# Gap and coupling at a conical intersection: a wrong rotation angle and its repair

## Premises and conventions

Two real, orthonormal electronic states $|I\rangle$ and $|J\rangle$ are degenerate at a reference geometry, and $\mathbf x$ is the nuclear displacement from that geometry. All components of $\mathbf x$ have the dimension of length, and scalar products and gradients are Euclidean in these components. We restrict the Hamiltonian to the two states, hold them fixed as $\mathbf x$ varies, omit spin–orbit coupling and truncate after the terms linear in $\mathbf x$. In the basis $(I,J)$,

$$
H(\mathbf x)=(E_0+\mathbf s\cdot\mathbf x)\,\mathbb 1+\begin{pmatrix}-\mathbf g\cdot\mathbf x&\mathbf h\cdot\mathbf x\\ \mathbf h\cdot\mathbf x&\mathbf g\cdot\mathbf x\end{pmatrix},\tag{1}
$$

$$
\mathbf g=\tfrac12\big(\langle J|\nabla H|J\rangle-\langle I|\nabla H|I\rangle\big),\qquad \mathbf h=\langle I|\nabla H|J\rangle .\tag{2}
$$

The derivatives are taken at $\mathbf x=0$. The two diagonal elements are the Hellmann–Feynman gradients of the states: $\mathbf s$ is their mean and $\mathbf g$ is half their difference. We take $\mathbf g$ and $\mathbf h$, of lengths $g$ and $h$, to be linearly independent. The plane they span is the branching plane.

The eigenvalues of (1) are separated by the gap

$$
\Delta E=2\sqrt{(\mathbf g\cdot\mathbf x)^2+(\mathbf h\cdot\mathbf x)^2}.\tag{3}
$$

Define the mixing angle $\lambda$ by $\mathbf g\cdot\mathbf x=\tfrac12\Delta E\cos\lambda$ and $\mathbf h\cdot\mathbf x=\tfrac12\Delta E\sin\lambda$. With our choice of signs, the lower and upper adiabatic states are

$$
|-\rangle=\cos\tfrac\lambda2\,|I\rangle-\sin\tfrac\lambda2\,|J\rangle,\qquad |+\rangle=\sin\tfrac\lambda2\,|I\rangle+\cos\tfrac\lambda2\,|J\rangle .
$$

Differentiating the upper state and projecting on the lower one gives the derivative coupling

$$
\mathbf f=\langle-|\nabla|+\rangle=\tfrac12\nabla\lambda .\tag{4}
$$

Because $|I\rangle$ and $|J\rangle$ are degenerate at $\mathbf x=0$, the rotated pair

$$
|I'\rangle=\cos\beta\,|I\rangle-\sin\beta\,|J\rangle,\qquad |J'\rangle=\sin\beta\,|I\rangle+\cos\beta\,|J\rangle\tag{5}
$$

is an equally valid basis. We seek the angle $\beta$ for which the vectors (2) of the new pair are orthogonal, so that they can serve as Cartesian axes of the branching plane.

### A model of Na₃

Let a triangle of sodium atoms have sides $r_1,r_2,r_3$, all equal to $R$ at the reference geometry. Its distortions of $e$ symmetry are

$$
Q_1=\frac{\delta r_1-\delta r_2}{\sqrt2},\qquad Q_2=\frac{2\,\delta r_3-\delta r_1-\delta r_2}{\sqrt6}.
$$

In the linear $E\otimes e$ Jahn–Teller model, a suitable real pair of $E$ states has the traceless Hamiltonian

$$
H_{\rm JT}=k\begin{pmatrix}-Q_1&Q_2\\Q_2&Q_1\end{pmatrix}.\tag{6}
$$

We assume $k$ = 0.5 eV/Å, so the numerical results belong to this model and not to the real molecule.

As coordinates we take two bond lengths and the angle $\theta$ between them, $\mathbf x=(\delta r_1,\delta r_2,R\,\delta\theta)$. To first order the law of cosines gives $\delta r_3=\tfrac12(x_1+x_2)+\tfrac{\sqrt3}{2}x_3$, and hence $Q_2=x_3/\sqrt2$. With the orthonormal vectors $\mathbf u=(1,-1,0)/\sqrt2$ and $\mathbf v=(0,0,1)$, the pair used in (6) has

$$
\mathbf g_0=k\,\mathbf u,\qquad \mathbf h_0=\frac{k}{\sqrt2}\,\mathbf v .
$$

Diagonalisation at the degenerate point does not single out this pair. We therefore start from a pair obtained from it by the rotation (5) through an assumed angle $\gamma$ = 15°. Its matrix elements (2) are

$$
\mathbf g=k\,(0.866\,\mathbf u+0.354\,\mathbf v),\qquad \mathbf h=k\,(−0.500\,\mathbf u+0.612\,\mathbf v),
$$

with $g^2=\tfrac78k^2$, $h^2=\tfrac58k^2$ and $\mathbf g\cdot\mathbf h=-\tfrac{\sqrt3}{8}k^2$. The two vectors enclose an angle of 107.0°.

## The wrong attempt

**The derivation in this section is wrong, and so is its answer.** Its equations carry the letter W.

The vectors $\mathbf g$ and $\mathbf h$ are built from the states, so the attempt lets them turn through the same angle as the states:

$$
\mathbf g'=\mathbf g\cos\beta+\mathbf h\sin\beta,\qquad \mathbf h'=-\mathbf g\sin\beta+\mathbf h\cos\beta .\tag{W1}
$$

Their scalar product is then $\mathbf g\cdot\mathbf h\cos2\beta-\tfrac12(g^2-h^2)\sin2\beta$, which vanishes at the angle $\beta_w$ given by

$$
\tan2\beta_w=\frac{2\,\mathbf g\cdot\mathbf h}{g^2-h^2}.\tag{W2}
$$

For the model, $\beta_w$ = -30.0°. The attempt rotates the states through this angle with (5) and evaluates (2) in the new states. The resulting vectors $\mathbf g_w$ and $\mathbf h_w$ have lengths $g_w$ = 0.468 eV/Å and $h_w$ = 0.395 eV/Å. Trusting them to be orthogonal, it uses their directions as axes and generates geometries from

$$
\mathbf x_w=\rho\left(\frac{\mathbf g_w}{g_w}\cos\phi+\frac{\mathbf h_w}{h_w}\sin\phi\right).\tag{W3}
$$

Orthogonality would give $\mathbf g_w\cdot\mathbf x_w=\rho g_w\cos\phi$ and $\mathbf h_w\cdot\mathbf x_w=\rho h_w\sin\phi$, so that $\tan\lambda=(h_w/g_w)\tan\phi$. Let $F=\langle-|\partial_\phi|+\rangle=\tfrac12\partial_\phi\lambda$ denote the coupling per radian of $\phi$. Equations (3) and (4) then yield

$$
\Delta E_w=2\rho q_w,\qquad F_w=\frac{g_wh_w}{2q_w^2},\qquad q_w^2=g_w^2\cos^2\phi+h_w^2\sin^2\phi .\tag{W4}
$$

At $\rho$ = 0.05 Å the wrong answer is a gap of 43.3 meV and a coupling $F_w$ = 0.493, at $\phi=\pi/4$ and at $\phi=3\pi/4$ alike.

## The symptom

Equation (W4) is unchanged under $\phi\to\pi-\phi$, so it predicts equal gaps at these two geometries. Inserting the same two displacements (W3) into (6) and diagonalising gives 56.0 meV at $\phi=\pi/4$ and 30.6 meV at $\phi=3\pi/4$. Both calculations use the same linear Hamiltonian, and both gaps are proportional to $\rho$. Moving closer to the intersection therefore leaves the relative discrepancy unchanged.

The wrong gap (W4) is symmetric about $\phi=\pi/2$, whereas the correct gap from (6) rises well above it near $\phi=\pi/4$ and falls well below it near $\phi=3\pi/4$. The figure follows both along the path (W3) at $\rho$ = 0.05 Å, with $k$ = 0.5 eV/Å and $\gamma$ = 15°. It covers half a turn, since both gaps repeat with period $\pi$.

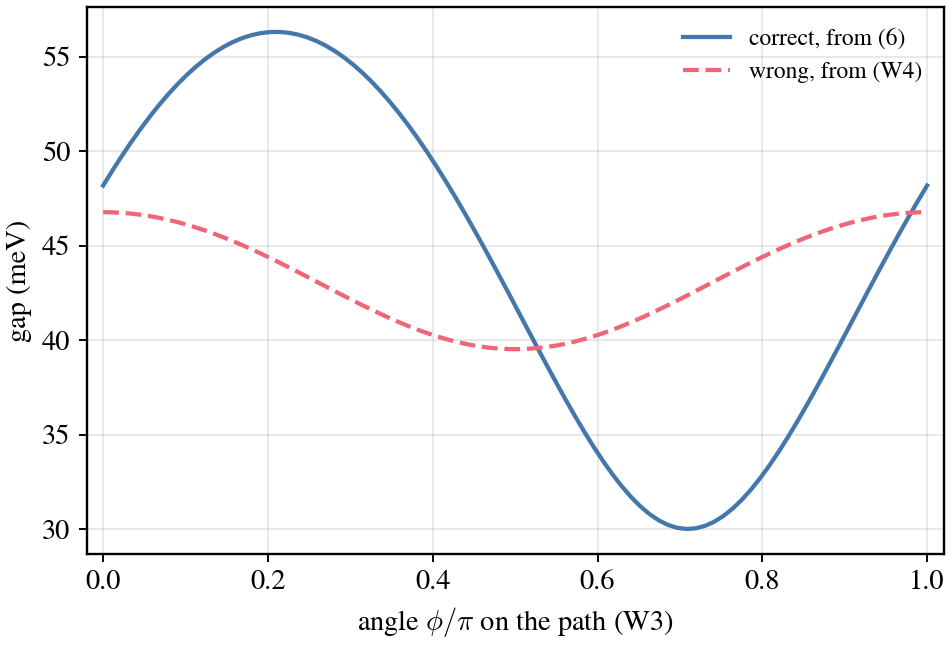

Unequal gaps require a term in $\sin\phi\cos\phi$ in $\Delta E^2$, and orthogonal axes would produce none. Indeed, the scalar product of the recomputed vectors is

$$
\mathbf g_w\cdot\mathbf h_w=+\frac{\sqrt3}{8}k^2 .
$$

The rotation that was meant to remove the scalar product has reversed its sign. The angle between the vectors has gone from 107.0° to 73.0°, passing a right angle halfway through the rotation of the states.

## The faulty line

The fault lies in (W1). Setting $\beta=\pi$ in (5) reverses the sign of both states, which leaves every matrix element in (2) unchanged. Equation (W1) instead reverses both vectors, so it cannot be their transformation law. Each matrix element contains one rotated bra and one rotated ket and is thus quadratic in $\cos\beta$ and $\sin\beta$. Equation (W1) is linear in them, and this loss of a factor of two in the angle carries over into the $\tan2\beta_w$ of (W2).

## The mended derivation

### Orthogonalising the vectors

Inserting (5) into the matrix elements of $\nabla H$ gives

$$
\begin{aligned}
\langle I'|\nabla H|I'\rangle&=\mathbf s-(\cos^2\beta-\sin^2\beta)\,\mathbf g-2\sin\beta\cos\beta\,\mathbf h,\\
\langle J'|\nabla H|J'\rangle&=\mathbf s+(\cos^2\beta-\sin^2\beta)\,\mathbf g+2\sin\beta\cos\beta\,\mathbf h,\\
\langle I'|\nabla H|J'\rangle&=-2\sin\beta\cos\beta\,\mathbf g+(\cos^2\beta-\sin^2\beta)\,\mathbf h .
\end{aligned}
$$

The vectors therefore mix through twice the angle of the states:

$$
\mathbf g'=\mathbf g\cos2\beta+\mathbf h\sin2\beta,\qquad \mathbf h'=-\mathbf g\sin2\beta+\mathbf h\cos2\beta .\tag{7}
$$

Forming scalar products doubles the angle once more. Define $D\ge0$ and $\psi$ by $g^2-h^2=D\cos\psi$ and $2\,\mathbf g\cdot\mathbf h=D\sin\psi$. Then (7) conserves $g^2+h^2$ and gives

$$
2\,\mathbf g'\cdot\mathbf h'=D\sin(\psi-4\beta),\qquad g'^2-h'^2=D\cos(\psi-4\beta).\tag{8}
$$

For $D>0$ the vectors are orthogonal when

$$
\boxed{\tan4\beta=\frac{2\,\mathbf g\cdot\mathbf h}{g^2-h^2}}\tag{9}
$$

The roots are spaced by $\pi/4$, and by (7) a step from one to the next sends $(\mathbf g',\mathbf h')$ to $(\mathbf h',-\mathbf g')$. We choose $\beta=\psi/4$, which also covers the case $g=h$, and write $\bar{\mathbf g}$ and $\bar{\mathbf h}$ for the resulting vectors. Their lengths obey

$$
\bar g^2=\tfrac12(g^2+h^2+D),\qquad \bar h^2=\tfrac12(g^2+h^2-D).
$$

### Gap, coupling and loop integral

The unit vectors $\mathbf e_x=\bar{\mathbf g}/\bar g$ and $\mathbf e_y=\bar{\mathbf h}/\bar h$ are orthonormal. For a displacement whose projection on the branching plane is $\rho(\mathbf e_x\cos\phi+\mathbf e_y\sin\phi)$, equation (3) becomes

$$
\boxed{\Delta E=2\rho q,\qquad q^2=\bar g^2\cos^2\phi+\bar h^2\sin^2\phi}\tag{10}
$$

The mixing angle satisfies $q\cos\lambda=\bar g\cos\phi$ and $q\sin\lambda=\bar h\sin\phi$. It depends neither on $\rho$ nor on displacements perpendicular to the plane, so $\mathbf f$ points along the azimuthal unit vector $\mathbf e_\phi$. Differentiating $\tan\lambda=(\bar h/\bar g)\tan\phi$ gives $d\lambda/d\phi=\bar g\bar h/q^2$, and (4) becomes

$$
\boxed{\mathbf f=\frac{\bar g\,\bar h}{2q^2\rho}\,\mathbf e_\phi}\tag{11}
$$

The coupling diverges as $1/\rho$ at the intersection. On a circle traversed towards increasing $\phi$, the line element $\rho\,d\phi$ cancels this factor. The four quadrants contribute equally, and the substitution $t=\tan\phi$ gives

$$
\oint\mathbf f\cdot d\mathbf x=\int_0^{2\pi}\frac{\bar g\bar h}{2q^2}\,d\phi=2\bar g\bar h\int_0^\infty\frac{dt}{\bar g^2+\bar h^2t^2}=\pi .\tag{12}
$$

Thus $\lambda$ advances by $2\pi$, and each adiabatic state returns with the opposite sign. The integral is $\pi$ for any two positive lengths, including $g_w$ and $h_w$. The wrong coupling (W4) consequently passes the loop test, which cannot reveal the slip.

### Result for the Na₃ model

Equation (9) gives $\beta$ = -15.0°, which undoes the rotation through $\gamma$ and recovers $\mathbf g_0$ and $\mathbf h_0$. The lengths are $\bar g=k$ and $\bar h=k/\sqrt2$ = 0.354 eV/Å, so that

$$
\Delta E=\sqrt2\,k\rho\sqrt{1+\cos^2\phi},\qquad \mathbf f=\frac{\mathbf e_\phi}{\sqrt2\,\rho\,(1+\cos^2\phi)} .
$$

Here $Q_1=\rho\cos\phi$ and $Q_2=\rho\sin\phi/\sqrt2$, so this gap equals $2k\sqrt{Q_1^2+Q_2^2}$, the difference of the eigenvalues of (6).

## The size of the error

The roots of (W2) are $\beta_w=\psi/2$ plus multiples of $\pi/2$, and such a multiple can do no more than reverse both vectors. Setting $\beta=\psi/2$ in (8) shows that, for any starting pair,

$$
\mathbf g_w\cdot\mathbf h_w=-\mathbf g\cdot\mathbf h,\qquad g_w=g,\qquad h_w=h .
$$

The wrong rotation leaves the lengths as they were and removes none of the non-orthogonality. In the model, $g_w$ is 6.5% below $\bar g$, and $h_w$ is 11.8% above $\bar h$.

To compare gaps and couplings at identical geometries, we evaluate (3) and (4) on the path (W3). With $\kappa=\mathbf g_w\cdot\mathbf h_w/(g_wh_w)$, the correct projections are

$$
\mathbf g_w\cdot\mathbf x_w=\rho g_w(\cos\phi+\kappa\sin\phi),\qquad \mathbf h_w\cdot\mathbf x_w=\rho h_w(\kappa\cos\phi+\sin\phi).
$$

The correct values on that path are therefore

$$
\Delta E=2\rho p,\qquad F=\frac{g_wh_w(1-\kappa^2)}{2p^2},\tag{13}
$$

where $p^2=g_w^2(\cos\phi+\kappa\sin\phi)^2+h_w^2(\kappa\cos\phi+\sin\phi)^2$. The model has $\kappa$ = 0.293. The table compares (W4) with (13) at $\rho$ = 0.05 Å, with errors relative to the correct values.

| $\phi$ | $\Delta E_w$ (meV) | $\Delta E$ (meV) | Gap error (%) | $F_w$ | $F$ | Coupling error (%) |
|---|---|---|---|---|---|---|
| $0$ | 46.8 | 48.2 | -2.9 | 0.423 | 0.364 | 16.1 |
| $\pi/4$ | 43.3 | 56.0 | -22.6 | 0.493 | 0.270 | 82.8 |
| $\pi/2$ | 39.5 | 41.8 | -5.5 | 0.592 | 0.483 | 22.5 |
| $3\pi/4$ | 43.3 | 30.6 | 41.4 | 0.493 | 0.901 | -45.3 |

On the two diagonals $p=(1\pm\kappa)\,q_w$, with the upper sign at $\phi=\pi/4$ and the lower sign at $3\pi/4$. There the errors reduce to

$$
\frac{\Delta E_w}{\Delta E}=\frac1{1\pm\kappa},\qquad \frac{F_w}{F}=\frac{1\pm\kappa}{1\mp\kappa}.\tag{14}
$$

The error depends on the starting pair. Applying (7) to $\mathbf g_0$ and $\mathbf h_0$ with a general angle $\gamma$ gives

$$
\kappa=\frac{\sin4\gamma}{\sqrt{8+\sin^24\gamma}} .
$$

This vanishes when the starting vectors are already orthogonal and reaches its largest magnitude, $1/3$, at $\gamma=\pi/8$. At that angle the wrong gaps on the diagonals are $3/4$ and $3/2$ of the correct ones, and the wrong couplings are twice and half the correct ones.

The error also depends on the coordinates that define the scalar product. If $(\delta r_1,\delta r_2,\delta r_3)$ are taken as the Euclidean components, $\nabla Q_1$ and $\nabla Q_2$ are orthonormal and $D=0$. By (8) every rotation then leaves the vectors orthogonal and of length $k$, so that $\Delta E=2k\rho$ and $\mathbf f=\mathbf e_\phi/(2\rho)$ whichever angle is used. A test on Na₃ in these symmetric coordinates cannot distinguish (W2) from (9), whereas the same model in bond–angle coordinates shows the errors (14).